\section*{Artificial quality factor of backward Euler in an LC circuit}

\subsection*{Statement}

A lossless circuit with inductance $L$ and capacitance $C$ oscillates at the angular frequency $\omega=1/\sqrt{LC}$. Its equations are integrated by the backward Euler method with a fixed time step $h>0$. With
\begin{equation}
\theta=\omega h ,
\label{theta}
\end{equation}
the following holds.

\begin{enumerate}
\item Each step multiplies the amplitude of the oscillation by
\begin{equation}
\rho=\frac{1}{\sqrt{1+\theta^{2}}}
\label{rho}
\end{equation}
and advances its phase by $\arctan\theta$ instead of $\theta$.

\item The computed points lie on the free response of a damped resonator whose quality factor is
\begin{equation}
Q_h=\sqrt{\frac14+\left(\frac{\arctan\theta}{\ln(1+\theta^{2})}\right)^{2}} .
\label{Qexact}
\end{equation}

\item For small $\theta$,
\begin{equation}
Q_h=\frac{1}{\theta}\left(1+\frac{7}{24}\,\theta^{2}+O(\theta^{4})\right),
\qquad\mbox{so that}\qquad
Q_h\approx\frac{1}{\omega h}.
\label{Qsmall}
\end{equation}

\item If the circuit has a series resistance $R$ and hence a physical quality factor $Q=\omega L/R>1/2$, the simulated quality factor $Q_{R,h}$ obeys, at fixed $Q$,
\begin{equation}
\frac{1}{Q_{R,h}}=\frac1Q+\theta\left(1-\frac{1}{4Q^{2}}\right)+O(\theta^{2}).
\label{Qsum}
\end{equation}
\end{enumerate}

\subsection*{Premises and conventions}

An ideal voltage source feeds a die through the package inductance $L$. The on-die decoupling capacitance $C$ connects the die node to ground, and the load draws a constant current. $L$ and $C$ are constant. The implicit equations of each step are solved without error, and rounding is left out.

Let $v$ be the deviation of the die voltage from its steady value, and $i$ the deviation of the inductor current, counted towards the die, from the load current. The constant source and load cancel from the equations for these deviations. Items 1 to 3 take $R=0$.

The quality factor is defined by the characteristic equation of a resonator with natural angular frequency $\omega_0$:
\begin{equation}
s^{2}+\frac{\omega_0}{Q}\,s+\omega_0^{2}=0 .
\label{Qdef}
\end{equation}
For a complex pair of roots $s=-\alpha\pm j\omega_d$, with $j^{2}=-1$, the sum of the roots is $-2\alpha$ and their product is $\alpha^{2}+\omega_d^{2}$. Comparison with (\ref{Qdef}) gives
\begin{equation}
\omega_0=\sqrt{\alpha^{2}+\omega_d^{2}},\qquad
Q=\frac{\sqrt{\alpha^{2}+\omega_d^{2}}}{2\alpha}.
\label{Qpoles}
\end{equation}

Samples taken at intervals $h$ fix $\omega_d$ up to multiples of $2\pi/h$. The frequency assigned to the computed points is the one whose phase advance per step lies between $0$ and $\pi/2$. The logarithm $\mathrm{Ln}$ of a complex number is its principal value.

\subsection*{Proof of item 1: one step}

The voltage across the inductor is the source voltage minus the die voltage, and the inductor current in excess of the load current charges the capacitor. The deviations therefore obey
\begin{equation}
C\frac{dv}{dt}=i,\qquad L\frac{di}{dt}=-v .
\label{circuit}
\end{equation}
Scaled variables give both quantities the same dimension:
\begin{equation}
x=\sqrt{\frac C2}\,v,\qquad y=\sqrt{\frac L2}\,i,\qquad
E=x^{2}+y^{2}=\frac{Cv^{2}}{2}+\frac{Li^{2}}{2}.
\label{scaled}
\end{equation}
$E$ is the energy of the oscillation. Inserting (\ref{scaled}) into (\ref{circuit}) gives $dx/dt=\omega y$ and $dy/dt=-\omega x$. The complex variable $z=x+jy$ then satisfies
\begin{equation}
\frac{dz}{dt}=\omega y-j\omega x=-j\omega z .
\label{zode}
\end{equation}
Its solution $z(t)=z(0)e^{-j\omega t}$ has constant modulus, so the circuit itself keeps its amplitude $|z|=\sqrt E$.

Backward Euler replaces the derivative by a difference quotient and evaluates the right-hand side at the end of the step:
\begin{equation}
\frac{z_{n+1}-z_n}{h}=-j\omega z_{n+1}
\quad\Longrightarrow\quad
z_{n+1}=\frac{z_n}{1+j\theta}.
\label{BE}
\end{equation}
The scaling is linear with constant real factors, so this is the same as applying the method to $v$ and $i$ separately. Since $1+j\theta=\sqrt{1+\theta^{2}}\;e^{j\arctan\theta}$,
\begin{equation}
z_n=z_0\,(1+\theta^{2})^{-n/2}\,e^{-jn\arctan\theta}.
\label{zn}
\end{equation}
The modulus shrinks by the factor (\ref{rho}) in each step, and the phase moves by $\arctan\theta$ in the direction of the true motion. This proves item 1.

\subsection*{Where the energy goes}

Equation (\ref{BE}) gives $|z_n|^{2}=(1+\theta^{2})|z_{n+1}|^{2}$, hence
\begin{equation}
E_n-E_{n+1}=\theta^{2}E_{n+1}.
\label{loss}
\end{equation}
The increments of one step are $v_{n+1}-v_n=h\,i_{n+1}/C$ and $i_{n+1}-i_n=-h\,v_{n+1}/L$. With $\theta^{2}=h^{2}/(LC)$ the energy formed from them is
\begin{equation}
\frac C2(v_{n+1}-v_n)^{2}+\frac L2(i_{n+1}-i_n)^{2}
=\frac{h^{2}i_{n+1}^{2}}{2C}+\frac{h^{2}v_{n+1}^{2}}{2L}
=\theta^{2}E_{n+1}.
\label{increments}
\end{equation}
The energy lost in a step thus equals the energy that the increments of voltage and current would store in $C$ and $L$. No resistor takes it up; it disappears through the discretisation.

\subsection*{Proof of item 2: the matching resonator}

Write the factor of one step as $e^{s_hh}$, with $s_h=-\alpha-j\omega_d$. Equation (\ref{zn}) gives
\begin{equation}
\alpha=\frac{\ln(1+\theta^{2})}{2h},\qquad
\omega_d=\frac{\arctan\theta}{h}.
\label{alpha}
\end{equation}
Let $\varphi_0$ be the argument of $z_0$. The real part of (\ref{zn}), at $t_n=nh$, is
\begin{equation}
v_n=\sqrt{\frac2C}\;|z_0|\,e^{-\alpha t_n}\cos(\omega_dt_n-\varphi_0).
\label{samples}
\end{equation}
These are samples of a damped oscillation with the characteristic roots $-\alpha\pm j\omega_d$. The imaginary part of (\ref{zn}) gives the current with the same decay and frequency. Inserting (\ref{alpha}) into (\ref{Qpoles}) yields
\begin{equation}
Q_h^{2}=\frac{\alpha^{2}+\omega_d^{2}}{4\alpha^{2}}
=\frac14+\left(\frac{\omega_d}{2\alpha}\right)^{2}
=\frac14+\left(\frac{\arctan\theta}{\ln(1+\theta^{2})}\right)^{2},
\label{Qsquare}
\end{equation}
which is (\ref{Qexact}).

\subsection*{Proof of item 3: small steps}

The power series of the two functions, valid for $\theta<1$, begin with
\begin{equation}
\theta\arctan\theta=\theta^{2}\left(1-\frac{\theta^{2}}{3}+O(\theta^{4})\right),\qquad
\ln(1+\theta^{2})=\theta^{2}\left(1-\frac{\theta^{2}}{2}+O(\theta^{4})\right).
\label{series}
\end{equation}
Their quotient is $1+\theta^{2}/6+O(\theta^{4})$. Multiplying (\ref{Qsquare}) by $\theta^{2}$ gives
\begin{equation}
\theta^{2}Q_h^{2}=\frac{\theta^{2}}{4}+1+\frac{\theta^{2}}{3}+O(\theta^{4})
=1+\frac{7}{12}\,\theta^{2}+O(\theta^{4}).
\label{Qseries}
\end{equation}
The square root halves the coefficient of $\theta^{2}$ and gives (\ref{Qsmall}).

Two forms of the leading term help in choosing a step. With $N=2\pi/\theta$ steps in one period of the undamped circuit,
\begin{equation}
Q_h\approx\frac{N}{2\pi}.
\label{steps}
\end{equation}
A series resistance $R_h$ in the same circuit would give the quality factor $\omega L/R_h$. Setting this equal to $1/(\omega h)$ yields
\begin{equation}
R_h=\omega^{2}Lh=\frac hC .
\label{Rart}
\end{equation}
To leading order, the method therefore damps the oscillation like a resistance $h/C$ in series with the package inductance.

\subsection*{Proof of item 4: a circuit with resistance}

With a resistance $R$ in series with $L$, the second equation in (\ref{circuit}) becomes $L\,di/dt=-v-Ri$. Eliminating $i=C\,dv/dt$ gives
\begin{equation}
\frac{d^{2}v}{dt^{2}}+\frac RL\frac{dv}{dt}+\omega^{2}v=0 .
\label{rlc}
\end{equation}
Comparison with (\ref{Qdef}) shows that $\omega_0=\omega$ and $Q=\omega L/R$. For $Q>1/2$ the roots are $\lambda$ and its complex conjugate, where
\begin{equation}
\lambda=\omega\left(-\frac{1}{2Q}+j\sqrt{1-\frac{1}{4Q^{2}}}\right),\qquad |\lambda|=\omega .
\label{lambda}
\end{equation}
The two roots differ, so the pair of first-order equations separates into two modes. For the mode with root $\lambda$, backward Euler reads $z_{n+1}-z_n=h\lambda z_{n+1}$. The factor of one step is $1/(1-h\lambda)$, which corresponds to the root
\begin{equation}
s_h=-\frac1h\,\mathrm{Ln}(1-h\lambda).
\label{sh}
\end{equation}
The real part of $1-h\lambda$ is $1+\theta/(2Q)>0$, so the phase advance per step lies between $0$ and $\pi/2$, as the convention requires. Moreover,
\begin{equation}
|1-h\lambda|^{2}=1-2h\,\mathrm{Re}\,\lambda+h^{2}|\lambda|^{2}
=1+\frac{\theta}{Q}+\theta^{2}.
\label{modulus}
\end{equation}
Hence $-2h\,\mathrm{Re}\,s_h=\ln(1+\theta/Q+\theta^{2})$, and (\ref{Qpoles}) gives
\begin{equation}
\frac{1}{Q_{R,h}}=\frac{-2\,\mathrm{Re}\,s_h}{|s_h|}
=\frac{\ln(1+\theta/Q+\theta^{2})}{|\mathrm{Ln}(1-h\lambda)|}.
\label{QRexact}
\end{equation}
The numerator is expanded to second order in $\theta$:
\begin{equation}
\ln\left(1+\frac{\theta}{Q}+\theta^{2}\right)
=\theta\left[\frac1Q+\theta\left(1-\frac{1}{2Q^{2}}\right)+O(\theta^{2})\right].
\label{num}
\end{equation}
For the denominator, $-\mathrm{Ln}(1-h\lambda)=h\lambda\,[1+h\lambda/2+O(\theta^{2})]$. To first order, the modulus of the bracket is $1+\mathrm{Re}(h\lambda)/2$, so
\begin{equation}
|\mathrm{Ln}(1-h\lambda)|=\theta\left[1-\frac{\theta}{4Q}+O(\theta^{2})\right].
\label{den}
\end{equation}
Dividing (\ref{num}) by (\ref{den}) adds $\theta/(4Q^{2})$ to the bracket in (\ref{num}). The coefficient of $\theta$ becomes $1-1/(2Q^{2})+1/(4Q^{2})=1-1/(4Q^{2})$, which proves (\ref{Qsum}).

\subsection*{Numerical illustration}

A model supply network resonates at 100 MHz. Its on-die decoupling capacitance is assumed to be 25 nF. The resonance condition then fixes the package inductance at $L=1/(\omega^{2}C)$ = 101 pH. The simulation uses a step of 100 ps, which gives 100 steps per period and $\theta$ = 0.0628.

Without resistance, the estimate $1/\theta$ gives an artificial quality factor of 15.92, and (\ref{Qexact}) gives 15.93. After ten periods of the undamped circuit, the computed amplitude has fallen to 13.9 percent of its initial value, although the circuit has no loss. By (\ref{Rart}), the equivalent series resistance is 4 m$\Omega$.

Now let the network have an assumed series resistance of 6 m$\Omega$. Its physical quality factor is $\omega L/R$ = 10.6. A second step is chosen so that the artificial resistance $h/C$ equals one twentieth of $R$, that is, $h=RC/20$. The table compares the two steps; the last column follows from (\ref{QRexact}).

\begin{center}
\begin{tabular}{cccc}
\hline
$h$ (ps) & steps per period & $Q_h$ for $R=0$ & $Q_{R,h}$ with $R$ \\
\hline
100 & 100 & 15.9 & 6.38 \\
7.50 & 1333 & 212 & 10.1 \\
\hline
\end{tabular}
\end{center}

For the first step, the first-order rule (\ref{Qsum}) predicts $Q_{R,h}$ = 6.37. The simulated ringing is therefore damped more strongly than the resistance of the model network accounts for, and the shorter step brings the simulated quality factor closer to the physical value.

Equation (\ref{QRexact}) is plotted against the time step $h$ for the model network, together with (\ref{Qexact}) for $R=0$; the resonance frequency of 100 MHz, $C$ = 25 nF and, in the curve with resistance, $R$ = 6 m$\Omega$ are held fixed. For short steps the simulated quality factor levels off at the physical value. For steps well above $h=RC$ = 150 ps, where the artificial resistance $h/C$ equals $R$, it approaches the curve of the lossless circuit.

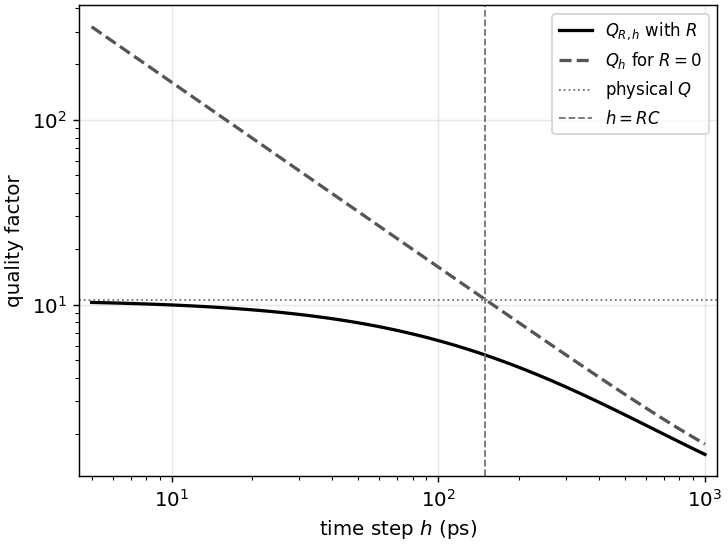

